# The double-pole approximation

## The model and the claim

**Lecturer:** Take a model beryllium atom with the closed-shell Kohn–Sham ground state $1s^2 2s^2$, in a spherical potential that binds $2p$ and $3p$ orbitals. We use Hartree atomic units and real, orthonormal orbitals. Call the $2s$ orbital $\varphi_0$, the $2p_z$ orbital $\varphi_1$ and the $3p_z$ orbital $\varphi_2$, with energies $\varepsilon_0<\varepsilon_1<\varepsilon_2$. Each transition $q=1,2$ has a frequency, a transition density and a dipole,

$$\omega_q=\varepsilon_q-\varepsilon_0,\qquad \Phi_q=\varphi_0\varphi_q,\qquad d_q=\int z\,\Phi_q\,d^3r .$$

A weak uniform field $E(t)$ along $z$ adds the potential energy $Ez$ to each electron. It acts equally on both spins, so we follow the singlet response. To first order, a density change $\delta n$ makes the Kohn–Sham potential change by

$$\delta v_s(\mathbf r)=Ez+\int K(\mathbf r,\mathbf r')\,\delta n(\mathbf r')\,d^3r' . \tag{1}$$

The kernel $K$ is the Coulomb interaction $1/|\mathbf r-\mathbf r'|$ plus the exchange–correlation kernel. We take it to be real, symmetric, rotationally invariant and adiabatic, that is, independent of frequency. Its matrix elements are

$$M_{qq'}=\iint \Phi_q(\mathbf r)\,K(\mathbf r,\mathbf r')\,\Phi_{q'}(\mathbf r')\,d^3r\,d^3r' .$$

**Student:** The atom has more than two transitions. What entitles you to drop the rest?

**Lecturer:** Symmetry removes some, and a premise removes the others. The perturbation $z$ has angular momentum $l=1$, $m=0$, and a rotationally invariant kernel preserves these labels, so an $s$ electron is driven into $p_z$ orbitals. We then leave out excitations of the $1s$ shell, the higher $p$ orbitals and the continuum. That truncation is the double-pole approximation, and every result below belongs to the truncated model.

**Student:** You have no excited-state wave functions. What will you mean by an oscillator strength?

**Lecturer:** The induced dipole is $p=-\int z\,\delta n\,d^3r$. For a field of frequency $\omega$, write $p=P(\omega)E$. A line of frequency $\Omega$ and strength $f_\Omega$ is a term $f_\Omega/(\Omega^2-\omega^2)$ in the polarisability $P$. Now introduce the abbreviations

$$f_q=4\omega_q d_q^2,\qquad f=f_1+f_2,\qquad W_{qq'}=\omega_q^2\,\delta_{qq'}+4\sqrt{\omega_q\omega_{q'}}\,M_{qq'} , \tag{2}$$

$$\bar W=\frac{W_{11}+W_{22}}{2},\qquad \Delta=\sqrt{(W_{22}-W_{11})^2+4W_{12}^2} .$$

We assume that the matrix $W$ is positive definite and that $\Delta>0$. Two angles, with $-\pi<\theta\le\pi$ and $0<\alpha<\pi/2$, are defined by

$$\cos\theta=\frac{W_{22}-W_{11}}{\Delta},\quad \sin\theta=\frac{2W_{12}}{\Delta},\quad \sin^2\alpha=\frac{f_1}{f} . \tag{3}$$

The claim is that $P$ consists of two lines with

$$\omega_\pm^2=\frac{W_{11}+W_{22}}{2}\pm\frac12\sqrt{(W_{22}-W_{11})^2+4W_{12}^2}, \tag{4}$$

$$f_-=f\sin^2\!\left(\alpha-\frac\theta2\right),\qquad f_+=f\cos^2\!\left(\alpha-\frac\theta2\right). \tag{5}$$

In particular, the lower line is dark at $\theta=2\alpha$.

**Student:** That cannot stand as written. If I reverse the sign of $\varphi_2$, then $W_{12}$ and $\theta$ change sign while $\alpha$ stays put. Your strengths would depend on my choice of phase.

**Lecturer:** Your reversal also changes the sign of $d_2$, so we need one more convention. We take both dipoles to be nonzero and choose the orbital signs so that $d_1>0$ and $d_2>0$. Then $W_{12}$ has the sign of $d_1d_2M_{12}$, a product that is unchanged when any orbital is reversed.

**Student:** And why give both the sine and the cosine of $\theta$, when $\tan\theta=2W_{12}/(W_{22}-W_{11})$ is shorter?

**Lecturer:** The tangent fixes $\theta$ up to a shift by $\pi$, and that shift exchanges $f_-$ and $f_+$ in (5). Equation (3) selects the branch.

## First derivation: orbital motion and normal modes

**Lecturer:** Work in time. The doubly occupied orbital obeys the time-dependent Kohn–Sham equation $i\,\partial_t\psi=(h_0+\delta v_s)\psi$, where $h_0$ is the ground-state Kohn–Sham Hamiltonian. Write

$$\psi=e^{-i\varepsilon_0t}\Big[\varphi_0+\sum_q c_q(t)\,\varphi_q\Big],\qquad c_q=x_q+iy_q ,$$

with $x_q$ and $y_q$ real and of first order in the field. A first-order admixture of $\varphi_0$ itself is imaginary, by normalisation, and does not change the density. The density of the pair is $2|\psi|^2$, so

$$\delta n=4\sum_q x_q\Phi_q . \tag{6}$$

One factor of 2 counts the spins, and the other comes from the cross term in $|\psi|^2$. Project the equation of motion on $\varphi_q$, keep first-order terms, and insert (1) and (6):

$$i\dot c_q=\omega_qc_q+Ed_q+4\sum_{q'}M_{qq'}x_{q'} .$$

The imaginary and real parts of this equation are

$$\dot x_q=\omega_qy_q,\qquad \dot y_q=-\omega_qx_q-4\sum_{q'}M_{qq'}x_{q'}-Ed_q . \tag{7}$$

**Student:** These are first-order equations. Where do the squared frequencies in (4) come from?

**Lecturer:** From eliminating $y_q$. Differentiate the first equation of (7) and substitute the second:

$$\ddot x_q=-\omega_q^2x_q-4\omega_q\sum_{q'}M_{qq'}x_{q'}-\omega_qd_qE .$$

The two real variables $x_q$ and $y_q$ carry both the $e^{-i\omega t}$ and the $e^{+i\omega t}$ part of $c_q$, so excitation and de-excitation are both retained. Their frequencies $\pm\omega$ share one value of $\omega^2$.

**Student:** But the coupling is lopsided. The first equation contains $\omega_1M_{12}$ and the second $\omega_2M_{12}$. I would not expect orthogonal modes.

**Lecturer:** They become orthogonal after a rescaling. Put $u_q=2x_q/\sqrt{\omega_q}$ and $s_q=2\sqrt{\omega_q}\,d_q$, and multiply the equation for $x_q$ by $2/\sqrt{\omega_q}$. The coupling becomes $4\sqrt{\omega_q\omega_{q'}}M_{qq'}$, which is symmetric. The dipole, by (6), is $p=-4\sum_q d_qx_q$. In vector form,

$$\ddot{\mathbf u}+W\mathbf u=-\mathbf s\,E,\qquad p=-\mathbf s\cdot\mathbf u . \tag{8}$$

These are two coupled oscillators. Without a field, a solution $\mathbf u=\mathbf v\cos\omega t$ requires $W\mathbf v=\omega^2\mathbf v$, which is Casida's equation for two transitions. Because the dipoles are positive, $s_q=\sqrt{f_q}$, and so

$$\mathbf s=\sqrt f\begin{pmatrix}\sin\alpha\\ \cos\alpha\end{pmatrix}.$$

To diagonalise $W$, separate its trace and use (3):

$$W=\bar W\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac\Delta2\begin{pmatrix}-\cos\theta&\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$

The last matrix is a reflection. Apply it to the orthonormal vectors

$$\mathbf v_-=\begin{pmatrix}\cos(\theta/2)\\-\sin(\theta/2)\end{pmatrix},\qquad \mathbf v_+=\begin{pmatrix}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.$$

By the angle-difference formulas it sends $\mathbf v_-$ to $-\mathbf v_-$ and leaves $\mathbf v_+$ unchanged. The eigenvalues of $W$ are therefore $\omega_\pm^2=\bar W\pm\Delta/2$, which is (4).

**Student:** An eigenvector can be scaled at will. Why should unit vectors give the right strengths?

**Lecturer:** The driven equation fixes the scale. Expand $\mathbf u=Q_-\mathbf v_-+Q_+\mathbf v_+$ and project (8) on each unit vector:

$$\ddot Q_\pm+\omega_\pm^2Q_\pm=-(\mathbf s\cdot\mathbf v_\pm)\,E .$$

For $E\propto\cos\omega t$ with $\omega\ne\omega_\pm$, the solution at the driving frequency is $Q_\pm=-(\mathbf s\cdot\mathbf v_\pm)E/(\omega_\pm^2-\omega^2)$. Inserting it in $p=-\mathbf s\cdot\mathbf u$ gives

$$P(\omega)=\frac{(\mathbf s\cdot\mathbf v_-)^2}{\omega_-^2-\omega^2}+\frac{(\mathbf s\cdot\mathbf v_+)^2}{\omega_+^2-\omega^2}.$$

Each projection enters twice, once when the field drives the mode and once when the mode produces a dipole. The projections are

$$\mathbf s\cdot\mathbf v_-=\sqrt f\left(\sin\alpha\cos\frac\theta2-\cos\alpha\sin\frac\theta2\right)=\sqrt f\,\sin\!\left(\alpha-\frac\theta2\right),$$

$$\mathbf s\cdot\mathbf v_+=\sqrt f\left(\sin\alpha\sin\frac\theta2+\cos\alpha\cos\frac\theta2\right)=\sqrt f\,\cos\!\left(\alpha-\frac\theta2\right).$$

Their squares are (5), and they add up to $f$. For $K=0$ we have $\theta=0$, and the strengths reduce to $f_1$ and $f_2$. This identifies the $f_q$ of (2) as the Kohn–Sham oscillator strengths.

**Student:** Then at $\theta=2\alpha$ an excitation has disappeared?

**Lecturer:** The mode is still a solution of (8) without a field, at frequency $\omega_-$. But $\mathbf v_-$ is then perpendicular to $\mathbf s$, so the dipoles of its two transition densities cancel. A uniform field does not drive it, and the upper line carries the whole strength $f$.

## Second derivation: poles and residues of the response

**Student:** That argument leaned on a rescaling and on eigenvectors that you wrote down in advance. Can you reach the result without either?

**Lecturer:** Yes. Start again, at a fixed frequency. First-order perturbation theory gives the density response function of independent electrons. With our two transitions and both spins it is

$$\chi_s(\mathbf r,\mathbf r',\omega)=2\sum_q\Phi_q(\mathbf r)\Phi_q(\mathbf r')\left[\frac1{\omega-\omega_q}-\frac1{\omega+\omega_q}\right],$$

for real $\omega$ away from the poles. Write $\lambda=\omega^2$ and $b_q=(\omega_q^2-\lambda)/(4\omega_q)$, so that

$$\chi_s(\mathbf r,\mathbf r',\omega)=-\sum_q\frac{\Phi_q(\mathbf r)\Phi_q(\mathbf r')}{b_q}.$$

The density change obeys $\delta n=\int\chi_s\,\delta v_s\,d^3r'$. Together with (1), this is the Dyson equation of linear response, an integral equation for $\delta n$. Since $\chi_s$ is a sum of two products, the solution has the form $\delta n=n_1\Phi_1+n_2\Phi_2$, with $b_qn_q=-\int\Phi_q\,\delta v_s\,d^3r$. Inserting (1) leaves two linear equations:

$$(b_1+M_{11})\,n_1+M_{12}\,n_2=-Ed_1,$$

$$M_{12}\,n_1+(b_2+M_{22})\,n_2=-Ed_2 .$$

Solve them by Cramer's rule and form $p=-(d_1n_1+d_2n_2)$:

$$P=\frac{d_1^2(b_2+M_{22})+d_2^2(b_1+M_{11})-2d_1d_2M_{12}}{(b_1+M_{11})(b_2+M_{22})-M_{12}^2}. \tag{9}$$

Multiply numerator and denominator by $16\omega_1\omega_2$. The abbreviations (2) give $4\omega_q(b_q+M_{qq})=W_{qq}-\lambda$. With positive dipoles they also give $16\omega_1\omega_2d_1d_2M_{12}=\sqrt{f_1f_2}\,W_{12}$. Hence

$$P=\frac{N(\lambda)}{D(\lambda)}=\frac{f_1(W_{22}-\lambda)+f_2(W_{11}-\lambda)-2\sqrt{f_1f_2}\,W_{12}}{(W_{11}-\lambda)(W_{22}-\lambda)-W_{12}^2}. \tag{10}$$

**Student:** Your $\chi_s$ diverges at $\omega_1$ and $\omega_2$. Shouldn't those poles survive beside the new ones?

**Lecturer:** At $\omega=\omega_q$ the quantity $b_q$ passes through zero, and (9) stays finite unless its denominator happens to vanish there too. Every pole of $P$ is a zero of $D$. Completing the square gives

$$D(\lambda)=(\lambda-\bar W)^2-\frac{\Delta^2}{4},$$

whose zeros are $\lambda_\pm=\bar W\pm\Delta/2$. That is (4) again.

The numerator is linear in $\lambda$. Write it as $N=f(\lambda_0-\lambda)$, with

$$\lambda_0=\frac{f_1W_{22}+f_2W_{11}-2\sqrt{f_1f_2}\,W_{12}}{f}. \tag{11}$$

Since $\Delta>0$, the zeros of $D$ are distinct, and $P$ has the partial fractions

$$P=\frac{f(\lambda_0-\lambda)}{(\lambda_--\lambda)(\lambda_+-\lambda)}=\frac{f_-}{\lambda_--\lambda}+\frac{f_+}{\lambda_+-\lambda}.$$

Clear the denominators and set $\lambda=\lambda_-$, then $\lambda=\lambda_+$:

$$f_-=f\,\frac{\lambda_0-\lambda_-}{\Delta},\qquad f_+=f\,\frac{\lambda_+-\lambda_0}{\Delta}. \tag{12}$$

Each strength is proportional to the distance of its pole from the zero of the numerator.

**Student:** Nothing in (12) is a square. What prevents a negative strength?

**Lecturer:** We have to show that $\lambda_0$ lies between the poles. From (11),

$$f(W_{11}-\lambda_0)=-f_1(W_{22}-W_{11})+2\sqrt{f_1f_2}\,W_{12},$$

$$f(W_{22}-\lambda_0)=f_2(W_{22}-W_{11})+2\sqrt{f_1f_2}\,W_{12}.$$

Multiply these, subtract $f^2W_{12}^2$, and use $f^2-4f_1f_2=(f_2-f_1)^2$:

$$f^2D(\lambda_0)=-\left[\sqrt{f_1f_2}\,(W_{22}-W_{11})-(f_2-f_1)W_{12}\right]^2 . \tag{13}$$

So $D(\lambda_0)\le0$. The parabola $D$ opens upward, which places $\lambda_0$ in the interval $[\lambda_-,\lambda_+]$. Neither strength is negative.

**Student:** I still see no half angle, and you have rotated nothing.

**Lecturer:** It comes from a trigonometric identity. Rearrange (11) as

$$\lambda_0=\bar W-\frac{f_2-f_1}{f}\,\frac{W_{22}-W_{11}}{2}-\frac{2\sqrt{f_1f_2}}{f}\,W_{12}.$$

The definitions (3) give $(f_2-f_1)/f=\cos2\alpha$ and $2\sqrt{f_1f_2}/f=\sin2\alpha$, so

$$\lambda_0=\bar W-\frac\Delta2\left(\cos2\alpha\cos\theta+\sin2\alpha\sin\theta\right)=\bar W-\frac\Delta2\cos(2\alpha-\theta).$$

Then (12) becomes

$$f_\pm=\frac f2\left[1\pm\cos(2\alpha-\theta)\right],$$

and the half-angle formulas turn this into (5). At $\theta=2\alpha$ we have $\lambda_0=\lambda_-$. In this derivation the lower line goes dark because the zero of the numerator cancels its pole.

## Which line can go dark

**Student:** Can I then darken the lower line of any such atom by adjusting $M_{12}$?

**Lecturer:** No. By (13), a line is dark when

$$(f_2-f_1)\,W_{12}=\sqrt{f_1f_2}\,(W_{22}-W_{11}). \tag{14}$$

Within the ranges of our angles, (5) offers two ways to satisfy this. The lower line is dark at $\theta=2\alpha$, which requires $W_{12}>0$. The upper line is dark at $\theta=2\alpha-\pi$, which requires $W_{12}<0$. Suppose that $W_{11}<W_{22}$ and $f_1>f_2$. Then $|\theta|<\pi/2<2\alpha$, and no value of $M_{12}$ darkens the lower line.

**Student:** And with weak coupling, can I ignore $W_{12}$ altogether?

**Lecturer:** Setting $W_{12}=0$ gives the single-pole values, frequencies $\sqrt{W_{qq}}$ with the Kohn–Sham strengths. For $W_{22}>W_{11}$, expand (4) and (12) about that point:

$$\omega_+^2=W_{22}+\frac{W_{12}^2}{W_{22}-W_{11}}+O(W_{12}^4),$$

$$f_+=f_2+\frac{2\sqrt{f_1f_2}\,W_{12}}{W_{22}-W_{11}}+O(W_{12}^2).$$

The changes in $\omega_-^2$ and $f_-$ are the opposite ones, since $\omega_-^2+\omega_+^2$ and $f_-+f_+$ do not depend on $W_{12}$. The frequencies thus change at second order in the coupling, and the strengths at first order.

**Student:** How large is that difference for your $2s\to2p$ and $2s\to3p$ pair?

**Lecturer:** Give the model these assumed parameters. The Kohn–Sham frequencies are $\omega_1$ = 3.5 eV and $\omega_2$ = 7.0 eV, with strengths $f_1$ = 1.8 and $f_2$ = 0.1. The assumed kernel elements are $M_{11}$ = 1.0 eV, $M_{22}$ = 0.2 eV and $|M_{12}|$ = 0.2 eV. The results are the model's, not those of real beryllium.

Every term of $W$ is a product of two energies, so we can evaluate it in eV². We find $W_{11}$ = 26.25 eV², $W_{22}$ = 54.60 eV² and $|W_{12}|$ = 3.96 eV², while $\alpha$ = 1.339 rad.

The first row of the table omits the coupling, and the next two use it with either sign. In the fourth row, (14) is solved for $M_{12}$. In the fifth, it is solved for $M_{11}$ at the assumed positive $M_{12}$. The matrix $W$ is positive definite in all five.

| $M_{11}$ (eV) | $M_{12}$ (eV) | $\theta$ (rad) | $\omega_-$ (eV) | $\omega_+$ (eV) | $f_-$ | $f_+$ |
|---|---|---|---|---|---|---|
| 1.00 | 0 | 0 | 5.12 | 7.39 | 1.800 | 0.100 |
| 1.00 | 0.200 | 0.272 | 5.07 | 7.43 | 1.655 | 0.245 |
| 1.00 | -0.200 | -0.272 | 5.07 | 7.43 | 1.883 | 0.017 |
| 1.00 | -0.357 | -0.463 | 4.96 | 7.50 | 1.900 | 0 |
| 4.16 | 0.200 | 2.679 | 7.33 | 8.45 | 0 | 1.900 |

The assumed coupling raises $\omega_+$ by 0.50 percent, whatever its sign. Yet the two signs give values of $f_+$ that differ by a factor of 14.3. The upper line is dark in the fourth row. The lower line is dark in the fifth, where $W_{11}$ has been raised above $W_{22}$.

The figure compares the strength $f_-$ for $M_{12}$ = ±0.2 eV with its single-pole value, as $M_{11}$ varies and the other parameters keep their assumed values. Without coupling, $f_-$ jumps from $f_1$ to $f_2$ where $W_{11}$ crosses $W_{22}$, and the coupling smooths this jump in a way that depends on its sign. For positive $M_{12}$ the lower line goes dark beyond the crossing, at $M_{11}$ = 4.16 eV, while for negative $M_{12}$ it takes the whole strength $f$ before the crossing, at 1.89 eV, and leaves the upper line dark.

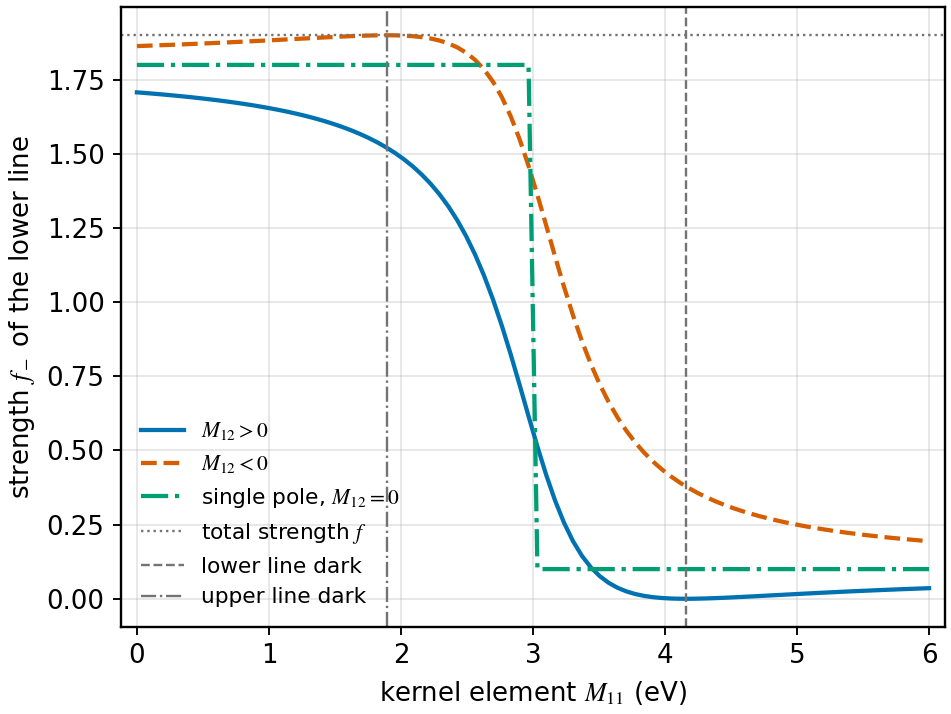

## What each route assumes

**Student:** Both routes ended with the same $W$. In what sense are they independent?

**Lecturer:** Neither uses a result of the other, but they share the model. Both assume first-order response of a closed-shell ground state, equal perturbation of the two spins, real orbitals, two retained transitions, a real symmetric kernel and the convention $d_q>0$. Their agreement checks the algebra. It does not test the truncation, which is a premise of both.

The first route assumes an adiabatic kernel from its first step: the potential at time $t$ is set by the density at that time, so (7) is a set of differential equations with constant coefficients. It uses $M_{12}=M_{21}$ and $\omega_q>0$ to make $W$ real and symmetric, and hence to obtain orthonormal modes. Positive definiteness makes those modes oscillate, whereas a negative eigenvalue would allow exponential growth. In return, this route gives the mode vectors, including that of a dark line.

The second route assumes the two-term form of $\chi_s$ and a Dyson equation that is uniquely solvable at the chosen frequency, which means $D\ne0$. It needs no modes and no normalisation. The symmetry of the kernel enters through $M_{12}M_{21}=M_{12}^2$, which makes $\Delta^2$ a sum of squares and the zeros of $D$ real. Positive definiteness puts those zeros at positive $\lambda$, that is, at real frequencies.

**Student:** You have not listed the adiabatic kernel for the second route. Does it do without one?

**Lecturer:** Up to (10) it does, because each frequency is treated separately. That equation holds for a real symmetric kernel that depends on frequency, with $W_{qq'}(\lambda)$ in place of the constants. The adiabatic premise enters afterwards, when we treat $D$ as a quadratic and $N$ as linear.

For a counterexample, set $W_{12}=0$ and $W_{11}(\lambda)=A+B/(\lambda-C)$, with positive constants that satisfy $AC>B$. The first transition then contributes

$$\frac{f_1}{W_{11}(\lambda)-\lambda}=\frac{f_1\,(C-\lambda)}{(A-\lambda)(C-\lambda)-B}.$$

The denominator has the discriminant $(A-C)^2+4B>0$, and its roots have a positive sum and a positive product. Neither root equals $C$. One Kohn–Sham transition has produced two lines, so the count of one line per transition rests on the adiabatic premise.

**Student:** That leaves $\Delta>0$. You divided by $\Delta$ in both (3) and (12). What happens when it vanishes?

**Lecturer:** Then $W_{11}=W_{22}$ and $W_{12}=0$, and $\theta$ is undefined. In the first route any orthonormal pair of vectors serves as the modes, and the squared projections of $\mathbf s$ add up to $f$. In the second, $N=f(W_{11}-\lambda)$ cancels one factor of $D=(W_{11}-\lambda)^2$. Both give $P=f/(W_{11}-\omega^2)$, a single line with the total strength $f_1+f_2$.